# Nearly-free-electron gap at a Bragg plane

## Statement

**Premises and conventions.**

1. A particle of mass $m$ has the Hamiltonian $H=p^2/2m+V(\mathbf r)$. The potential is real, bounded and lattice-periodic,
$$V(\mathbf r)=\sum_{\mathbf G'}V_{\mathbf G'}e^{i\mathbf G'\cdot\mathbf r},\qquad V_{-\mathbf G'}=V_{\mathbf G'}^*,$$
where $\mathbf G'$ runs over the reciprocal lattice. The zero of energy is chosen so that $V_{\mathbf 0}=0$.
2. Plane waves $\langle\mathbf r|\mathbf k\rangle=e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$ are normalised in a periodic box of volume $\Omega$ that holds a whole number of cells. Their kinetic energies are $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$.
3. One reciprocal vector $\mathbf G\neq\mathbf 0$ is singled out, with $V_{\mathbf G}=|V_{\mathbf G}|e^{i\varphi}\neq0$ and $G=|\mathbf G|$. Let $P$ project on the pair $|\mathbf k\rangle,|\mathbf k-\mathbf G\rangle$ and $Q$ on all other waves $|\mathbf k-\mathbf G'\rangle$. Write $b=\|PVQ\|$ for the operator norm of the coupling between the two sets.
4. With $E_\pm$ from equation (1), there is an energy $\Delta>0$ such that every point of the interval $J=[E_--b^2/\Delta,\;E_++b^2/\Delta]$ is at least $\Delta$ away from the spectrum of $QHQ$.

**Results.**

**(a) Levels.** The interval $J$ contains two levels of wave vector $\mathbf k$, counted with multiplicity. One lies within $b^2/\Delta$ of $E_+$, the other within $b^2/\Delta$ of $E_-$, where
$$E_\pm=\frac{\varepsilon_{\mathbf k}+\varepsilon_{\mathbf k-\mathbf G}}2\pm\sqrt{\frac{(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G})^2}4+|V_{\mathbf G}|^2}.\tag{1}$$

**(b) Gap.** On the Bragg plane $\mathbf k\cdot\mathbf G=G^2/2$ the two-wave levels are separated by
$$E_+-E_-=2|V_{\mathbf G}|.\tag{2}$$

**(c) States.** On that plane the two-wave states are standing waves along $\mathbf G$, with densities
$$|\psi_\pm|^2=\frac1\Omega\left[1\pm\cos(\mathbf G\cdot\mathbf r+\varphi)\right].\tag{3}$$

**(d) Masses.** Let $\varepsilon_B=\hbar^2(G/2)^2/2m$. The curvatures of $E_\pm$ along $\mathbf G$, taken at the plane, define the masses
$$\frac{m_\pm^*}{m}=\frac1{1\pm2\varepsilon_B/|V_{\mathbf G}|}.\tag{4}$$

**(e) Remainder for one harmonic.** In one dimension, with $V(x)=2|V_G|\cos(Gx+\varphi)$ and $v=|V_G|/\varepsilon_B\to0$, the full Hamiltonian gives
$$E_{\rm gap}=2|V_G|\left[1-\frac{v^2}{64}+O(v^4)\right],\qquad \frac m{m_\pm^*}=1\pm\frac2v\pm\frac{5v}{32}+O(v^2).\tag{5}$$

## Proof

### Step 1: reduction to two waves

The matrix elements of the potential between plane waves are
$$\langle\mathbf k_1|V|\mathbf k_2\rangle=\frac1\Omega\int_\Omega V(\mathbf r)\,e^{-i(\mathbf k_1-\mathbf k_2)\cdot\mathbf r}\,d^3r .$$
The integral equals $V_{\mathbf G'}$ if $\mathbf k_1-\mathbf k_2=\mathbf G'$, and it vanishes if the difference is no reciprocal vector. Thus $H$ couples $|\mathbf k\rangle$ to the waves $|\mathbf k-\mathbf G'\rangle$ alone, and each such family can be treated by itself.

Split a state of the family into its parts $c_P$ and $c_Q$. Kinetic energy is diagonal in plane waves, so $PHQ=PVQ$. The eigenvalue equation becomes
$$PHP\,c_P+PVQ\,c_Q=E\,c_P,\qquad QVP\,c_P+QHQ\,c_Q=E\,c_Q .$$
For $E$ in $J$ the operator $E-QHQ$ is invertible by premise 4. The second equation gives $c_Q=(E-QHQ)^{-1}QVP\,c_P$, and the first then reads
$$\left[PHP+\Sigma(E)\right]c_P=E\,c_P,\qquad \Sigma(E)=PVQ\,(E-QHQ)^{-1}\,QVP.\tag{6}$$
Conversely, every solution of (6) yields an eigenstate of $H$ through the formula for $c_Q$.

The inverse in (6) has norm at most $1/\Delta$, hence $\|\Sigma(E)\|\le b^2/\Delta$. Let $\mu_\pm(E)$ be the ordered eigenvalues of the Hermitian $2\times2$ matrix $PHP+\Sigma(E)$, and let $E_\pm$ be those of $PHP$. Weyl's inequality for Hermitian matrices gives
$$|\mu_\pm(E)-E_\pm|\le b^2/\Delta .$$
Moreover,
$$\frac{d\Sigma}{dE}=-PVQ\,(E-QHQ)^{-2}\,QVP$$
has no positive eigenvalue, so $\mu_\pm(E)$ does not increase with $E$. The function $E-\mu_\pm(E)$ is therefore strictly increasing on $J$. It is not positive at $E_\pm-b^2/\Delta$ and not negative at $E_\pm+b^2/\Delta$. It has one zero for each sign, and that zero lies within $b^2/\Delta$ of $E_\pm$.

### Step 2: the two-wave levels

In the basis $|\mathbf k\rangle,|\mathbf k-\mathbf G\rangle$,
$$PHP=\begin{pmatrix}\varepsilon_{\mathbf k}&V_{\mathbf G}\\V_{\mathbf G}^*&\varepsilon_{\mathbf k-\mathbf G}\end{pmatrix},$$
because $V_{\mathbf 0}=0$ and $\langle\mathbf k|V|\mathbf k-\mathbf G\rangle=V_{\mathbf G}$. Its eigenvalues satisfy
$$(\varepsilon_{\mathbf k}-E)(\varepsilon_{\mathbf k-\mathbf G}-E)=|V_{\mathbf G}|^2 .$$
Put $\bar\varepsilon=(\varepsilon_{\mathbf k}+\varepsilon_{\mathbf k-\mathbf G})/2$ and $\delta=(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G})/2$. The condition becomes
$$(\bar\varepsilon-E)^2-\delta^2=|V_{\mathbf G}|^2,$$
whose roots are (1). Together with step 1 this proves (a).

The Hellmann–Feynman theorem gives the weight of $|\mathbf k\rangle$ in each normalised two-wave state as the derivative of its level with respect to $\varepsilon_{\mathbf k}$:
$$|c_{\mathbf k}|^2_\pm=\frac{\partial E_\pm}{\partial\varepsilon_{\mathbf k}}=\frac12\left(1\pm\frac\delta{\sqrt{\delta^2+|V_{\mathbf G}|^2}}\right).\tag{7}$$
The weights are equal at $\delta=0$. For $\delta\gg|V_{\mathbf G}|$ the upper state tends to $|\mathbf k\rangle$, and expansion of the root gives
$$E_+=\varepsilon_{\mathbf k}+\frac{|V_{\mathbf G}|^2}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}}+\dots,$$
which is the contribution of $|\mathbf k-\mathbf G\rangle$ in non-degenerate second-order theory.

### Step 3: the gap

The kinetic energies differ by
$$\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf G}=\frac{\hbar^2}{2m}\left(2\mathbf k\cdot\mathbf G-G^2\right).$$
They coincide if and only if $\mathbf k\cdot\mathbf G=G^2/2$. This is the plane that bisects $\mathbf G$ at right angles. There $\delta=0$, and (1) reduces to $E_\pm=\varepsilon_{\mathbf k}\pm|V_{\mathbf G}|$, which proves (2).

By (a), the splitting of the full Hamiltonian differs from $2|V_{\mathbf G}|$ by at most $2b^2/\Delta$. If the potential is scaled by a factor $\lambda\to0$ at fixed $\Delta$, the splitting (2) is proportional to $\lambda$ and this bound to $\lambda^2$.

### Step 4: the standing waves

For $\delta=0$ the first row of the eigenvalue equation reads $V_{\mathbf G}c_{\mathbf k-\mathbf G}=\pm|V_{\mathbf G}|c_{\mathbf k}$, so $c_{\mathbf k-\mathbf G}=\pm e^{-i\varphi}c_{\mathbf k}$. On the plane, $\mathbf k=\mathbf k_\parallel+\mathbf G/2$ with $\mathbf k_\parallel\perp\mathbf G$. The normalised states are
$$\psi_\pm=\frac{e^{i\mathbf k_\parallel\cdot\mathbf r}}{\sqrt{2\Omega}}\left(e^{i\mathbf G\cdot\mathbf r/2}\pm e^{-i\varphi}e^{-i\mathbf G\cdot\mathbf r/2}\right).$$
With $\theta=\mathbf G\cdot\mathbf r+\varphi$ and a constant phase factor dropped from each, they become
$$\psi_+=\sqrt{\frac2\Omega}\,e^{i\mathbf k_\parallel\cdot\mathbf r}\cos\frac\theta2,\qquad \psi_-=\sqrt{\frac2\Omega}\,e^{i\mathbf k_\parallel\cdot\mathbf r}\sin\frac\theta2 .$$
Squaring gives (3).

The terms $\pm\mathbf G$ of the potential add up to $2|V_{\mathbf G}|\cos\theta$. The upper state thus has its density maxima at the maxima of this harmonic, the lower state at its minima. The mean energies of the harmonic in the two states are
$$\frac1{2\pi}\int_0^{2\pi}(1\pm\cos\theta)\,2|V_{\mathbf G}|\cos\theta\,d\theta=\pm|V_{\mathbf G}| .$$
Since both states have the same kinetic energy, the gap is the difference of these two potential energies.

### Step 5: the band-edge masses

Let $q$ be the distance from the plane along $\mathbf G$, so that the components of $\mathbf k$ and $\mathbf k-\mathbf G$ along $\mathbf G$ are $q+G/2$ and $q-G/2$. With $t=\hbar^2q^2/2m$ and $\varepsilon_\parallel=\hbar^2k_\parallel^2/2m$,
$$\bar\varepsilon=\varepsilon_\parallel+\varepsilon_B+t,\qquad \delta=\frac{\hbar^2Gq}{2m},\qquad \delta^2=4\varepsilon_Bt .$$
Equation (1) becomes
$$E_\pm=\varepsilon_\parallel+\varepsilon_B+t\pm\sqrt{|V_{\mathbf G}|^2+4\varepsilon_Bt}.\tag{8}$$
For $4\varepsilon_Bt\ll|V_{\mathbf G}|^2$ the root is $|V_{\mathbf G}|+2\varepsilon_Bt/|V_{\mathbf G}|+O(t^2)$, hence
$$E_\pm=\varepsilon_\parallel+\varepsilon_B\pm|V_{\mathbf G}|+\left(1\pm\frac{2\varepsilon_B}{|V_{\mathbf G}|}\right)\frac{\hbar^2q^2}{2m}+O(q^4).$$
The definition $1/m_\pm^*=\hbar^{-2}\,\partial^2E_\pm/\partial q^2$ at $q=0$ gives (4). The upper mass is positive and smaller than $m$. The lower mass is negative when $|V_{\mathbf G}|<2\varepsilon_B$, and the lower level then has a local maximum along $\mathbf G$ at the plane.

### Step 6: the remainder for one harmonic

Take the one-dimensional potential of (e) and measure energies in units of $\varepsilon_B$: $\eta=E/\varepsilon_B$ and $\kappa=2q/G$. The waves $k$, $k-G$, $k+G$ and $k-2G$ have the kinetic energies $(1+\kappa)^2$, $(1-\kappa)^2$, $(3+\kappa)^2$ and $(3-\kappa)^2$.

The potential links neighbouring waves alone. Removing $k$ and $k-G$ leaves two chains without a link between them, one attached to $k$ and the other to $k-G$. Therefore $\Sigma$ is diagonal, with the elements
$$\Sigma_1(\eta,\kappa)=\frac{v^2}{\eta-(3+\kappa)^2}+O(v^4),\qquad \Sigma_2(\eta,\kappa)=\Sigma_1(\eta,-\kappa).$$
Let $S$ and $D$ be half their sum and half their difference. Equation (6) then reads
$$\eta=1+\kappa^2+S\pm\sqrt{(2\kappa+D)^2+v^2}.\tag{9}$$

*Gap.* At $\kappa=0$, $D=0$ and $\eta_\pm=1\pm v+S(\eta_\pm,0)$. To leading order $S=-v^2/8$ at both edges, which shifts them together. The difference of the two shifts is
$$S(\eta_+,0)-S(\eta_-,0)=-\frac{v^2}{8-v}+\frac{v^2}{8+v}+O(v^5)=-\frac{v^3}{32}+O(v^5).$$
Hence $\eta_+-\eta_-=2v-v^3/32+O(v^5)$, the first part of (5).

*Masses.* Write $\eta=\eta_\pm+C_\pm\kappa^2+O(\kappa^4)$. Since $\varepsilon_B\kappa^2=\hbar^2q^2/2m$, the coefficient is $C_\pm=m/m_\pm^*$. Near the edges
$$\frac{\partial S}{\partial\eta}=-\frac{v^2}{64}+O(v^3),\qquad D=\left[\frac{3v^2}{32}+O(v^3)\right]\kappa+O(\kappa^3),$$
and the explicit $\kappa^2$ term of $S$ is $O(v^2)$. Comparing the coefficients of $\kappa^2$ in (9) gives
$$C_\pm=1-\frac{v^2}{64}C_\pm\pm\frac1{2v}\left(2+\frac{3v^2}{32}\right)^2+O(v^2).$$
The squared term contributes $\pm(2/v+3v/16)$. In the second term $C_\pm=\pm2/v+O(1)$, which contributes $\mp v/32$. The sum is the second part of (5).

Both terms of (4) are thus correct for a single harmonic, with an error of order $v$ in $m/m^*_\pm$. 

## Numerical illustration: a shallow semiconductor superlattice

Consider a model semiconductor whose conduction-band edge varies sinusoidally along the growth direction. The electron has an assumed, position-independent effective mass of 0.1 $m_{\rm e}$, which takes the place of $m$. The assumed period is $a=$ 10 nm, and the assumed peak-to-peak modulation is $U=$ 20 meV. Motion in the layer plane separates and is set to $k_\parallel=0$. Energies count from the mean band edge.

The reciprocal vector is $G=2\pi/a$. A potential $2|V_G|\cos(Gz+\varphi)$ has the peak-to-peak height $4|V_G|$, so
$$|V_G|=\frac U4,\qquad \varepsilon_B=\frac{\hbar^2\pi^2}{2ma^2},\qquad v=\frac{|V_G|}{\varepsilon_B}.$$
These give $|V_G|=$ 5 meV, $\varepsilon_B=$ 37.6 meV and $v=$ 0.133. Since $v<2$, the lower mass is negative.

The lower level peaks at the zone boundary $q=0$, directly below the minimum of the upper one. The plot shows both two-wave levels (8) for the period of 10 nm, the modulation of 20 meV and the mass of 0.1 $m_{\rm e}$, together with the kinetic energies of the two uncoupled waves. These cross at $q=0$, where the gap opens, and the levels approach them on either side.

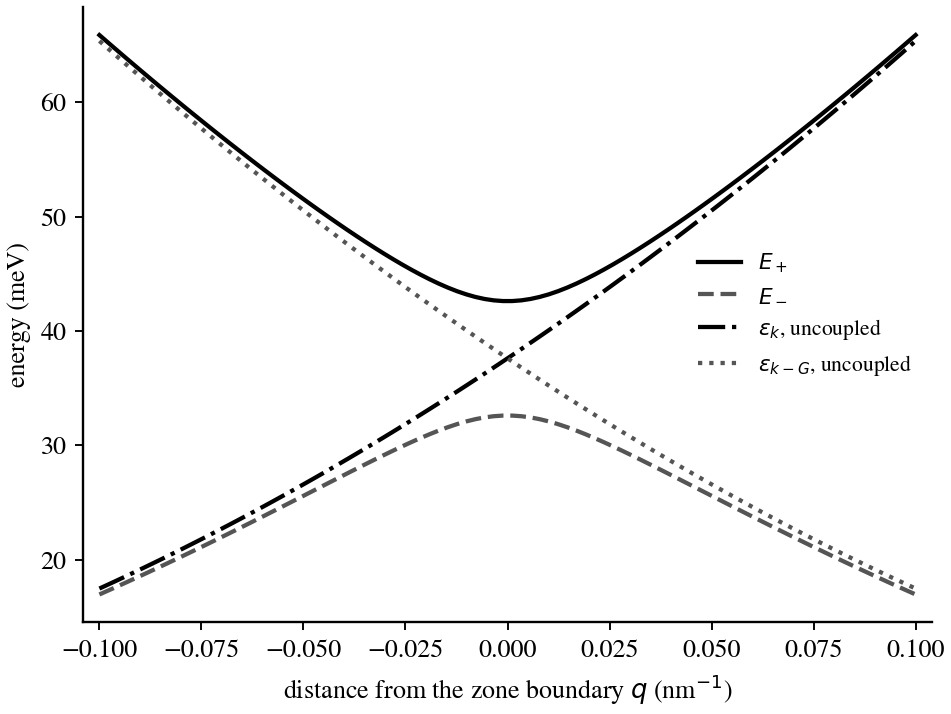

The table compares (2) and (4) with the diagonalisation of $H$ in ten plane waves, whose wave numbers in units of $G/2$ are $\kappa-9,\kappa-7,\dots,\kappa+9$. The ten-wave masses follow from $C_\pm=[\eta_\pm(\kappa)-\eta_\pm(0)]/\kappa^2$ at $\kappa=$ 0.0002.

| Quantity | Two waves | Ten waves |
|---|---|---|
| Lower edge (meV) | 32.603 | 32.521 |
| Upper edge (meV) | 42.603 | 42.519 |
| Gap (meV) | 10.000 | 9.997 |
| Upper mass ($m_{\rm e}$) | 0.006234 | 0.006226 |
| Lower mass ($m_{\rm e}$) | −0.007122 | −0.007111 |

Both edges move down by nearly the same energy, $|V_G|^2/8\varepsilon_B=$ 0.0831 meV to leading order. The gap is reduced by the fraction $v^2/64=$ 2.8 × 10⁻⁴, as (5) requires.

The half-difference $\delta$ equals $|V_G|$ at the distance $q=vG/4=$ 0.0209 nm$^{-1}$ from the zone boundary. There (8) gives a level separation of $2\sqrt2\,|V_G|=$ 14.1 meV. The model superlattice therefore has a gap of 10 meV at its first Bragg plane in the two-wave result.